# Defect density frozen in on cooling

## Statement

Contact-hole cylinders leave a hot plate at temperature $T_0$ and cool at the constant rate $r=-dT/dt>0$. Their defects are dilute and relax independently:

$$\frac{dn}{dt}=-k(T)\,[n-n_{eq}(T)],\qquad k=\nu e^{-E/k_BT},\qquad n_{eq}=n_0e^{-F/k_BT},$$

with constant $\nu,E,F,n_0>0$. Define the freezing temperature $T_f$ and $x_f=E/k_BT_f$ by

$$x_f=\ln\frac{\nu k_BT_f^2}{Er}.$$

For a start in equilibrium, with $x_f\to\infty$ at fixed $\varphi=F/E$ and fixed $T_0/T_f>1$, the final density is

$$n_\infty=n_{eq}(T_f)\,\Gamma(1+\varphi)\left[1+\frac{2\varphi}{x_f}\bigl(1-\psi(1+\varphi)\bigr)+O(x_f^{-2})\right],$$

where $\psi$ is the digamma function. The density keeps the equilibrium value of $T_f$, up to the factor $\Gamma(1+\varphi)$, and does not follow equilibrium to the final temperature.

## Dimensional analysis

With $\theta=k_BT/E$, $y=n/n_0$ and $\Lambda=\nu E/(k_Br)$, the rate equation becomes

$$\frac{dy}{d\theta}=\Lambda e^{-1/\theta}\left(y-e^{-\varphi/\theta}\right).$$

An equilibrium start leaves three groups: $\Lambda$, $\varphi$ and $\theta_0=k_BT_0/E$. The rates $\nu$ and $r$ enter through $\nu/r$. The freezing condition reads $x_f^2e^{x_f}=\Lambda$, so $x_f=2W(\sqrt\Lambda/2)$ with the principal Lambert function $W$. Differentiation gives

$$\frac{d\ln n_{eq}(T_f)}{d\ln r}=\frac{\varphi}{1+2/x_f}.$$

## Regimes and crossovers

Let $s_0$ be the number of relaxation times contained in the ramp,

$$s_0=\Lambda\int_0^{\theta_0}e^{-1/u}\,du .$$

For $\theta_0\to0$ at fixed $s_0$ and $\varphi$, an equilibrium start gives

$$\frac{n_\infty}{n_{eq}(T_0)}=G=\varphi\int_0^1u^{\varphi-1}e^{-s_0u}\,du .$$

| Regime | Result with leading correction |
|---|---|
| fast ramp, $s_0\to0$ | $G=1-\varphi s_0/(1+\varphi)$ |
| slow ramp, $s_0\to\infty$ | $G=\Gamma(1+\varphi)s_0^{-\varphi}-\varphi e^{-s_0}/s_0$ |
| small $F/E$, $\varphi\to0$ | $G=1-\varphi\int_0^{s_0}(1-e^{-u})\,du/u$ |
| large $F/E$, $\varphi\to\infty$ | $G=e^{-s_0}(1+s_0/\varphi)$ |
| $\theta_0\to0$ | $s_0=\Lambda\theta_0^2e^{-1/\theta_0}(1-2\theta_0)$ |
| $\theta_0\to\infty$ | $s_0=\Lambda(\theta_0-\ln\theta_0+\gamma_E-1)$ |

Here $\gamma_E$ is Euler's constant. The crossovers are:

- **Ramp:** $s_0=1$. To leading order in $\theta_0$ this is $r_c=\nu k_BT_0^2e^{-E/k_BT_0}/E$, equivalent to $T_0=T_f$. At fixed $T_0$, $\nu$ and $r$ it lies at the barrier $E_c=k_BT_0W(\nu T_0/r)$.
- **Formation energy:** $\varphi=s_0$, where the maximum of $s^\varphi e^{-s}$ reaches the start of the ramp.
- **Temperature scale:** $\theta_0=1$, between the two expansions of $s_0$.

A hold of duration $t_a$ at $T_0$, begun at density $n_c>n_{eq}(T_0)$, adds

$$\Delta n=[n_c-n_{eq}(T_0)]\,e^{-k(T_0)t_a-s_0}.$$

A short hold reduces this by the factor $1-k(T_0)t_a$ to first order; a long one removes it exponentially. It equals the equilibrium-start density $n_\infty$ at

$$t_x=\frac{\ln\{[n_c-n_{eq}(T_0)]/n_\infty\}-s_0}{k(T_0)},$$

if this is positive.

## Proof

Let $s(\theta)=\Lambda\int_0^\theta e^{-1/u}du$ count the relaxation still to come. Then $dy/ds=y-y_{eq}$, and the integrating factor $e^{-s}$ gives

$$y_\infty=y(s_0)e^{-s_0}+\int_0^{s_0}y_{eq}(s)\,e^{-s}\,ds .$$

The hold multiplies the initial excess by $e^{-k(T_0)t_a}$, which yields $\Delta n$.

**Slow ramp.** Repeated integration by parts gives $s=\Lambda\theta^2e^{-1/\theta}(1-2\theta+\dots)$. Put $1/\theta=x_f-\delta$ and use $\Lambda=x_f^2e^{x_f}$:

$$\ln s=\delta+\frac{2\delta-2}{x_f}+O(x_f^{-2}),\qquad \delta=\ln s+\frac{2}{x_f}(1-\ln s)+O(x_f^{-2}).$$

Hence $y_{eq}=e^{-\varphi x_f}s^\varphi[1+2\varphi(1-\ln s)/x_f+\dots]$. Since $s_0\to\infty$, the integral extends to infinity. The integrals of $s^\varphi e^{-s}$ and $s^\varphi e^{-s}\ln s$ are $\Gamma(1+\varphi)$ and $\Gamma(1+\varphi)\psi(1+\varphi)$, which proves the statement.

**Crossover function.** For $\theta_0\to0$ at fixed $s_0$, $y_{eq}(s)/y_{eq}(s_0)\to(s/s_0)^\varphi$. One integration by parts cancels the term $e^{-s_0}$ and leaves $G$. Its limits follow by expanding $e^{-s_0u}$ for small $s_0$, by subtracting the tail of the gamma integral for large $s_0$, by writing $e^{-s_0u}=1-(1-e^{-s_0u})$ for small $\varphi$, and by integrating $\varphi u^{\varphi-1}$ by parts for large $\varphi$. For $\theta_0\to\infty$, expand $s_0/\Lambda=\theta_0e^{-1/\theta_0}+\mathrm{Ei}(-1/\theta_0)$.

## Numbers for contact-hole cylinders

The model film is held for 20 s at 520 K and cooled at 5 K/s to 300 K. Its hexagonal pitch is $a=$ 40 nm, with one defect site per cylinder, so $n_0=2/(\sqrt3a^2)$. Assumed parameters are $\nu=$ 10¹² s⁻¹, $E=$ 1.2 eV, $F=$ 0.9 eV and $n_c/n_0=$ 0.01.

| Quantity | Value |
|---|---|
| $s_0$ | 8.49 |
| $r_c$ | 45.5 K/s |
| $E_c$ | 1.30 eV |
| $T_f$ | 483 K |
| $n_{eq}(T_0)$ | 137 cm⁻² |
| $n_{eq}(T_f)$ | 29.2 cm⁻² |
| $n_\infty$, asymptotic formula | 27.8 cm⁻² |
| $n_\infty+\Delta n$, full integral | 27.7 cm⁻² |
| $n_{eq}$ at the final temperature | 5.48 × 10⁻⁵ cm⁻² |
| $t_x$ | 3.67 s |

The hold exceeds $t_x$, and $\Delta n/n_\infty=$ 2.4 × 10⁻¹⁷. The local exponent of $n_{eq}(T_f)$ in $r$ is 0.701.

The integral continues the ramp to zero temperature. Below 300 K it contains $s_1=$ 8.6 × 10⁻⁹ relaxation times. Because $n\ge n_{eq}$ throughout and $n_{eq}$ falls on cooling, this continuation lowers the density by a fraction of at most $1-e^{-s_1}\le s_1$.

The crossover function $G$, which holds for $\theta_0\to0$, is compared with its slow-ramp limit $\Gamma(1+\varphi)s_0^{-\varphi}$ and its fast-ramp limit 1, with $\varphi=$ 0.75 held fixed. The two limits cross near $s_0=1$, where $G$ bends from one to the other. At the model film's $s_0=$ 8.49, $G$ has already merged with the slow-ramp limit.

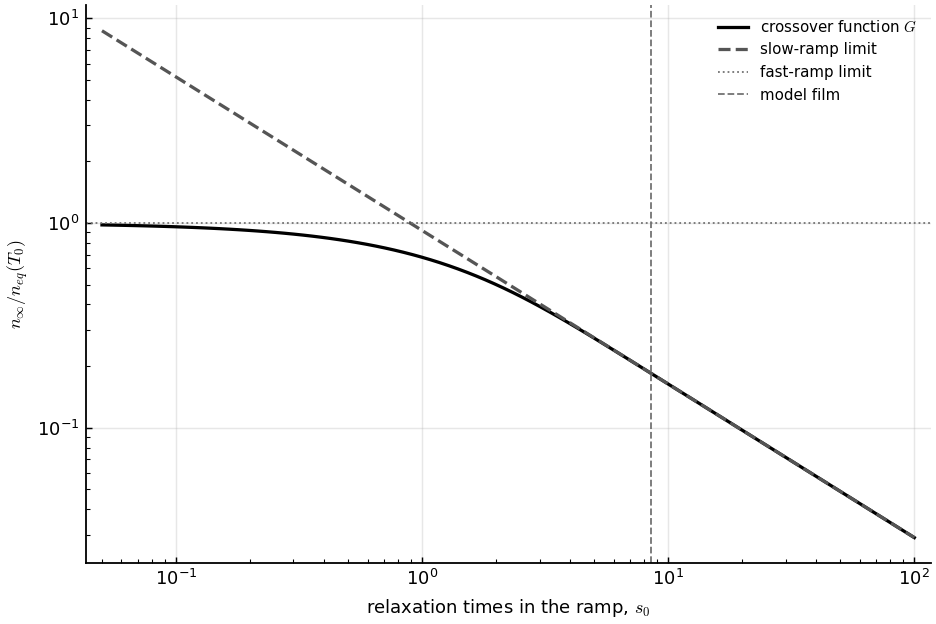

